Two electrons move around a fixed nucleus, and their repulsion is treated as a perturbation on hydrogen-like orbitals. The second-order energy $E_2$ (one term of the ion's energy, not the whole) splits into partial waves $E_l$, one for each Legendre polynomial $P_l$ of the angle between the electrons. $E(L)$ is the radially converged sum up to $l=L$.

Cover the labels beside the two sloping lines in panel (c). Both lines join the same two energies, $E(3)$ and $E(4)$. Using the height that the circles in (a) approach at the left edge, decide from slope alone which line is plotted against $1/(L+1)^3$.

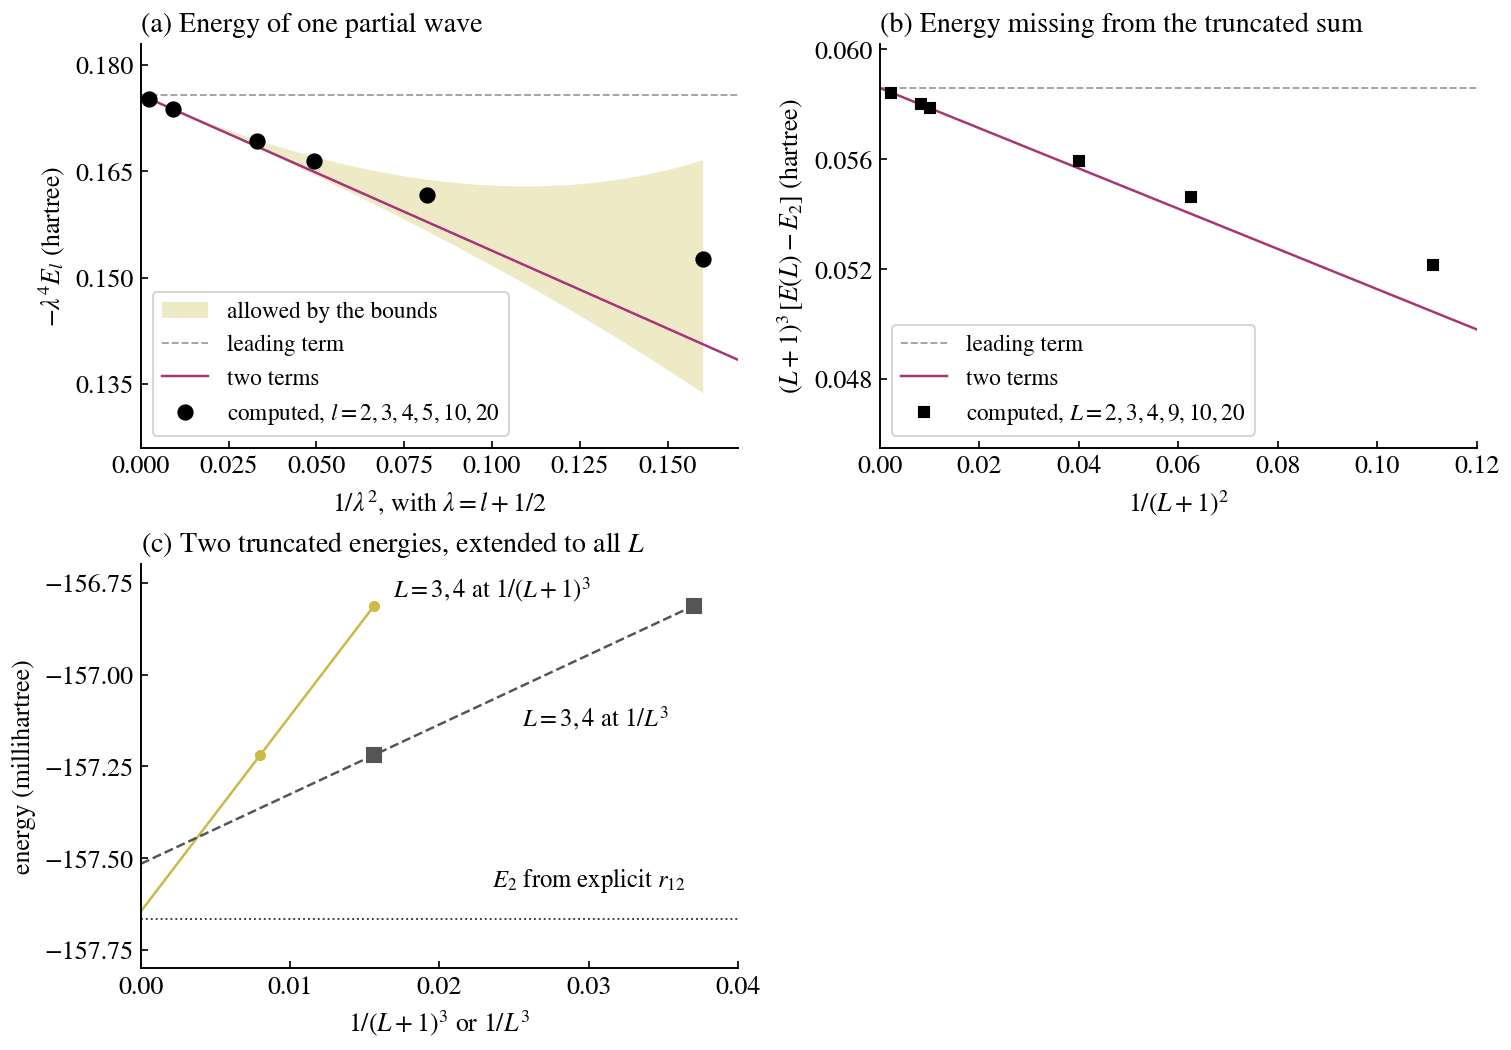

**Line of reasoning**

Call the limiting height in (a) $A$. Far out, each wave contributes $-A/\lambda^4$, with $\lambda=l+\tfrac12$. The omitted $\lambda$ values sit at the midpoints of unit intervals, the first of which begins at $L+1$. The missing energy is therefore close to

$$A\int_{L+1}^{\infty}\frac{d\lambda}{\lambda^4}=\frac{A}{3(L+1)^3}.$$

So a third of your reading from (a), the energy of single waves, should reappear in (c) as the slope of a total energy. It comes to a little under 60 millihartree.

Now measure. Both lines climb about 0.4 millihartree between their markers. The solid yellow line does so over $1/64-1/125\approx0.0076$, a slope near 53 millihartree. The dashed grey line takes $1/27-1/64\approx0.021$, a slope near 19. The yellow line is the one against $1/(L+1)^3$. At very large $L$ the two slopes would merge; at $L=3,4$ the shift by one decides.

Panel (b) explains why yellow is still slightly too shallow. Each square's height is the slope of a straight line in (c) from $E(L)$, placed at $1/(L+1)^3$, to the exact $E_2$ at zero. The squares rise towards the left, so this slope is steeper for $L=4$ than for $L=3$. A line through both energies must then be shallower than either, and it has to meet the vertical axis on a definite side of the dotted $E_2$. Check which.